# Stability of the nudged elastic band and the upwind tangent

The nudged elastic band (NEB) method represents a transition between two energy minima by a chain of configurations, called images. It relaxes the chain toward a minimum-energy path, on which the force has no component perpendicular to the path. The direction of the path has to be estimated from neighbouring images. We derive how this estimate sets the step limit and the rate of convergence for displacements perpendicular to the path.

## 1. Premises

**Energy surface.** The path is the straight line $y=0$, and the energy is

$$V(x,y)=U(x)+\tfrac12 Cy^2 ,$$

with a constant transverse curvature $C>0$. The force is $\mathbf f=-\nabla V=(F(x),-Cy)$, where $F=-U'(x)$ is the force parallel to the path.

**Band force.** Image $j$ has position $\mathbf r_j$, energy $V_j$ and unit tangent $\boldsymbol\tau_j$. The NEB force on it is the perpendicular part of the true force plus a spring force along the tangent:

$$\mathbf g_j=\mathbf f_j-(\mathbf f_j\cdot\boldsymbol\tau_j)\boldsymbol\tau_j+\kappa\left(|\mathbf r_{j+1}-\mathbf r_j|-|\mathbf r_j-\mathbf r_{j-1}|\right)\boldsymbol\tau_j , \tag{1}$$

with spring constant $\kappa>0$. Reversing the numbering changes the sign of both $\boldsymbol\tau_j$ and the spring bracket and leaves $\mathbf g_j$ unchanged. On any slope we may therefore let $x$ and $j$ increase downhill, so that $F>0$ and $V_{j-1}>V_j>V_{j+1}$.

**Tangents.** We compare two rules, each followed by normalisation to unit length:

- The *central tangent* lies along $\mathbf r_{j+1}-\mathbf r_{j-1}$.
- The *upwind tangent* lies along the chord that joins the image to its uphill neighbour, $\mathbf r_j-\mathbf r_{j-1}$. An image higher than both neighbours takes the central chord.

**Iteration.** Steepest descent moves all images simultaneously with a fixed step $h>0$:

$$\mathbf r_j\leftarrow\mathbf r_j+h\,\mathbf g_j . \tag{2}$$

This is the forward Euler scheme for the flow $d\mathbf r_j/ds=\mathbf g_j$. The step $h$ and the relaxation variable $s$ have units of length squared per energy, so a growth rate has the units of $C$.

**Small displacements.** The reference band has equally spaced images $\mathbf r_j=(jR,0)$. It is stationary, because the projection removes the parallel force and the springs balance. We write $\mathbf r_j=(jR+\xi_j,\,y_j)$ and keep first order in $\xi_j$ and $y_j$, taken small enough to preserve the energy ordering of the images. Sections 3 to 5 treat an unbounded chain with constant $F$. Section 6 treats fixed ends and a varying force.

## 2. The linearised band

To first order, normalising a chord gives $\boldsymbol\tau_j=(1,\theta_j)$, where the tilt $\theta_j$ is the transverse component of the chord divided by its unperturbed length:

$$\theta_j^{\rm c}=\frac{y_{j+1}-y_{j-1}}{2R},\qquad \theta_j^{\rm u}=\frac{y_j-y_{j-1}}{R}. \tag{3}$$

The labels c and u stand for central and upwind.

Let $F_j=F(jR)$ and $F_j'=F'(jR)$. The true force is $\mathbf f_j=(F_j+F_j'\xi_j,\,-Cy_j)$. The product $y_j\theta_j$ is of second order, so $\mathbf f_j\cdot\boldsymbol\tau_j=F_j+F_j'\xi_j$. Subtracting the parallel part leaves

$$\mathbf f_j-(\mathbf f_j\cdot\boldsymbol\tau_j)\boldsymbol\tau_j=(0,\;-Cy_j-F_j\theta_j).$$

The distance between images $j$ and $j+1$ is $R+\xi_{j+1}-\xi_j$ to first order. The spring bracket in (1) is thus $\xi_{j+1}-2\xi_j+\xi_{j-1}$. Its product with the tilt is of second order, so the springs contribute no transverse force. The flow separates into two independent equations:

$$\frac{d\xi_j}{ds}=\kappa(\xi_{j+1}-2\xi_j+\xi_{j-1}), \tag{4}$$

$$\frac{dy_j}{ds}=-Cy_j-F_j\theta_j . \tag{5}$$

The term $-F_j\theta_j$ couples the transverse displacements. A tilted tangent makes the projection remove the force along the wrong direction, and this leaves a sideways force on the image.

For a smooth displacement, $\theta_j$ tends to $\partial y/\partial x$ as $R\to0$. With constant $F$, equation (5) then becomes $\partial y/\partial s=-Cy-F\,\partial y/\partial x$. An initial profile $\phi(x)$ evolves into $e^{-Cs}\phi(x-Fs)$: it decays while travelling downhill at speed $F$. Disturbances arrive from the uphill side, which is why that side is called upwind.

## 3. Growth rates of the modes

Define the coupling stiffness

$$a=F/R .$$

With constant $F$, the coefficients of (4) and (5) do not depend on $j$, so the Fourier modes evolve independently. Insert $y_j\propto e^{ikj+\lambda s}$, where $-\pi<k\le\pi$ is the phase advance per image and $\lambda$ is the growth rate. A shift from $j$ to $j\pm1$ multiplies the mode by $e^{\pm ik}$. The tilts (3) become $\theta_j^{\rm c}=i\,y_j\sin k/R$ and $\theta_j^{\rm u}=(1-e^{-ik})\,y_j/R$, and (5) gives

$$\boxed{\lambda_{\rm c}=-C-i\,\frac FR\sin k,\qquad \lambda_{\rm u}=-C-\frac FR\left(1-e^{-ik}\right).} \tag{6}$$

The real parts are $-C$ and $-C-a(1-\cos k)$. Both are negative, so both continuous flows are stable, and any instability of these modes under (2) comes from the finite step.

The imaginary parts are equal, but the upwind rule adds damping that grows toward the zigzag mode $k=\pi$. Its origin follows from (3):

$$-F\theta_j^{\rm u}=-F\theta_j^{\rm c}+\frac a2\,(y_{j+1}-2y_j+y_{j-1}).$$

The upwind band is a central band with additional transverse springs of stiffness $a/2$. These springs exert no force when the images lie on the path.

The choice of the uphill neighbour matters. The downhill chord would give $\theta_j=(y_{j+1}-y_j)/R$ and $\lambda=-C+a(1-e^{ik})$. The zigzag mode would then have the rate $2a-C$, and for $a>C/2$ it would grow at every positive step.

The same substitution in (4) gives the longitudinal rate

$$\lambda_\parallel=-4\kappa\sin^2(k/2). \tag{7}$$

## 4. The largest stable step

One iteration of (2) multiplies a mode by the amplification factor $G=1+h\lambda$. The mode shrinks if $|G|<1$. Let $\rho$ be the largest value of $|G|$ over all transverse modes. We call the transverse iteration stable if $\rho<1$.

**Central tangent.** From (6),

$$|G_{\rm c}|^2=(1-hC)^2+h^2a^2\sin^2k .$$

This is largest at $k=\pm\pi/2$, a pattern that repeats every four images:

$$\rho_{\rm c}^2=1-2hC+h^2(C^2+a^2). \tag{8}$$

The condition $\rho_{\rm c}<1$ reads $h^2(C^2+a^2)<2hC$. Dividing by $h(C^2+a^2)$ gives

$$\boxed{h<h_{\rm c}=\frac{2C}{C^2+F^2/R^2}.} \tag{9}$$

**Upwind tangent.** From (6),

$$G_{\rm u}=1-h(C+a)+ha\,e^{-ik}.$$

As $k$ varies, $G_{\rm u}$ traces a circle of radius $ha$ centred on the real number $1-h(C+a)$. The greatest distance from the origin is the modulus of the centre plus the radius:

$$\rho_{\rm u}=|1-h(C+a)|+ha=\max\left[\,1-hC,\;h(C+2a)-1\,\right]. \tag{10}$$

The first entry belongs to $k=0$ and is below 1 for every positive step. The second belongs to $k=\pi$ and is below 1 if

$$\boxed{h<h_{\rm u}=\frac{2}{C+2F/R}.} \tag{11}$$

**Springs.** The rates (7) are real and lie between $-4\kappa$ and 0. Every longitudinal mode with $k\ne0$ shrinks if

$$h<\frac1{2\kappa}. \tag{12}$$

The mode $k=0$ is a rigid slide of the chain and stays unchanged. A stable step has to satisfy (12) together with (9) or (11).

## 5. Consequences

**Closely spaced images.** The ratio of the two limits is

$$\frac{h_{\rm u}}{h_{\rm c}}=\frac{C^2+a^2}{C^2+2aC}.$$

It exceeds 1 if $a>2C$, that is, if

$$R<\frac{F}{2C}. \tag{13}$$

For wider spacing the central tangent permits the larger step. As $R\to0$, the limits behave as $h_{\rm c}\simeq2CR^2/F^2$ and $h_{\rm u}\simeq R/F$. In that limit, doubling the number of images divides the central step by four and the upwind step by two.

**Soft directions.** If there are several transverse directions with a constant, positive-definite curvature matrix, each principal direction obeys (5) with its own $C$, and the smallest step limit applies. As $C\to0$ at fixed $a$, $h_{\rm c}$ tends to zero while $h_{\rm u}$ tends to $1/a$. A single soft direction can therefore force a small step on the central band. For the upwind band, the transverse limit is set by the stiffest direction.

**Fastest convergence.** The quadratic (8) has its minimum at $h=C/(C^2+a^2)$. In (10), the first entry falls with $h$ and the second rises, so the minimum lies where they meet, at $h=1/(C+a)$. Inserting these steps gives the best factors

$$\rho_{\rm c}^{*}=\frac{a}{\sqrt{a^2+C^2}},\qquad \rho_{\rm u}^{*}=\frac{a}{a+C}. \tag{14}$$

Since $\sqrt{a^2+C^2}<a+C$, the upwind factor is the smaller at every spacing. The number of iterations that reduces the slowest transverse mode tenfold is

$$N=\frac{\ln10}{\ln(1/\rho^{*})}. \tag{15}$$

For $a\gg C$, expanding the logarithm gives $N_{\rm c}\simeq2(a/C)^2\ln10$ and $N_{\rm u}\simeq(a/C)\ln10$. The count grows quadratically with the image density for the central tangent and linearly for the upwind tangent.

## 6. A finite band over a barrier

Now let a band of $M$ segments join two minima across a single barrier, with the end images fixed and one image on the saddle point. Equation (4) does not contain $F$. With fixed ends its modes are standing waves with $k=\pi m/M$, $m=1,\dots,M-1$, so (12) remains sufficient.

Label the saddle image $j=0$. Since $F_0=0$, equation (5) gives $y_0\leftarrow(1-hC)\,y_0$, whatever the other images do. This displacement decays for $h<2/C$, which both (9) and (11) imply. The remaining eigenvalues follow by setting $y_0=0$ and treating each flank separately, numbered downhill. On a flank, let $a_j=F_j/R>0$ for the movable images, and let $a_{\max}$ be the largest $a_j$ in the band.

**Central tangent.** Substitute $y_j=\sqrt{a_j}\,z_j$ in (5):

$$\frac{dz_j}{ds}=-Cz_j-\tfrac12\sqrt{a_ja_{j+1}}\;z_{j+1}+\tfrac12\sqrt{a_ja_{j-1}}\;z_{j-1}. \tag{16}$$

Terms that refer to the saddle or the fixed end are absent. The coupling matrix is real and antisymmetric, so its eigenvalues have the form $i\omega$ with real $\omega$. The calculation that led to (8) and (9) applies with $a$ replaced by $\omega_{\max}$, the largest $|\omega|$:

$$\rho_{\rm c}^2=(1-hC)^2+h^2\omega_{\max}^2,\qquad h<\frac{2C}{C^2+\omega_{\max}^2}. \tag{17}$$

By Gershgorin's theorem, $\omega_{\max}$ cannot exceed the largest sum of absolute values in a row of the coupling matrix, which is at most $a_{\max}$. Hence (9), evaluated with the largest force, is sufficient.

**Upwind tangent.** The update is

$$y_j\leftarrow\left[1-h(C+a_j)\right]y_j+ha_j\,y_{j-1}.$$

By the triangle inequality, the new $|y_j|$ is at most $|1-h(C+a_j)|+ha_j$ times the largest old displacement. This factor is (10) with $a_j$ in place of $a$, and it does not decrease with $a_j$. Hence (11), evaluated with the largest force, guarantees that the largest transverse displacement shrinks at every iteration.

## 7. Illustration: a vacancy hop in a model memory oxide

Consider an oxygen ion that hops into a neighbouring vacant site in a model oxide of a resistive memory cell. Take the profile

$$U(x)=\frac{E_b}{2}\left[1+\cos\frac{2\pi x}{L}\right],\qquad -\frac L2\le x\le\frac L2 .$$

The assumed parameters are a barrier $E_b$ of 1 eV, a hop length $L$ of 3 Å, a transverse curvature $C$ of 2 eV/Å² and a spring constant $\kappa$ of 1 eV/Å². All results below belong to this model.

Differentiation gives $F(x)=(\pi E_b/L)\sin(2\pi x/L)$. The largest force, $\pi E_b/L$, is 1.05 eV/Å. We use $R=L/M$ with $M$ a multiple of four, so that images sit on the saddle and at the steepest points. The table evaluates (9), (11) and (15) for a uniform chain with this largest force. By Section 6, its step limits are sufficient for the transverse stability of the finite band.

| $M$ | $R$ (Å) | $a/C$ | $h_{\rm c}$ (Å²/eV) | $h_{\rm u}$ (Å²/eV) | $N_{\rm c}$ | $N_{\rm u}$ |
|---|---|---|---|---|---|---|
| 8 | 0.375 | 1.40 | 0.339 | 0.264 | 11.1 | 4.26 |
| 16 | 0.188 | 2.79 | 0.114 | 0.152 | 38.2 | 7.52 |
| 32 | 0.0938 | 5.59 | 0.0311 | 0.0822 | 146 | 14.0 |
| 64 | 0.0469 | 11.2 | 0.00795 | 0.0428 | 577 | 26.9 |

The spring limit (12) is 0.500 Å²/eV, above every step in the table. The crossover spacing (13) is 0.262 Å and lies between the first two rows. In the last row the upwind limit is 5.39 times the central one.

Which tangent permits the larger step as the band is refined? The figure shows the uniform-chain limits (9) and (11) against the number of segments $M=L/R$, treated as continuous, for $F$ = 1.05 eV/Å, $C$ = 2 eV/Å² and $L$ = 3 Å, together with the spring limit (12). The central limit is the larger on coarse bands, but the curves cross at $M$ = 11.5, and for large $M$ it falls as $1/M^2$ while the upwind limit falls only as $1/M$.

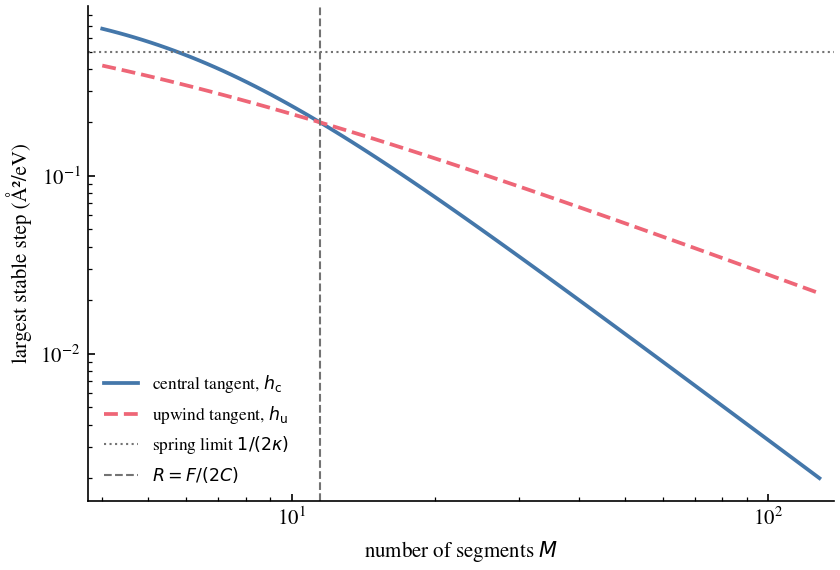

For the band with 32 segments, diagonalising the coupling matrix in (16) gives an $\omega_{\max}$ of 10.1 eV/Å², below the bound $a_{\max}$ of 11.2 eV/Å². By (17), the central band then loses stability at a step of 0.0379 Å²/eV.

Choose a step of 0.06 Å²/eV, which lies above this threshold and below $h_{\rm u}$. With the central tangent, the most unstable mode of the linearised band grows by a factor of 1.068 per iteration, or 690 over 100 iterations. With the upwind tangent, (10) shows that each iteration multiplies the largest transverse displacement by at most 0.88. After the same 100 iterations it is at most 2.8 × 10⁻⁶ times its initial value.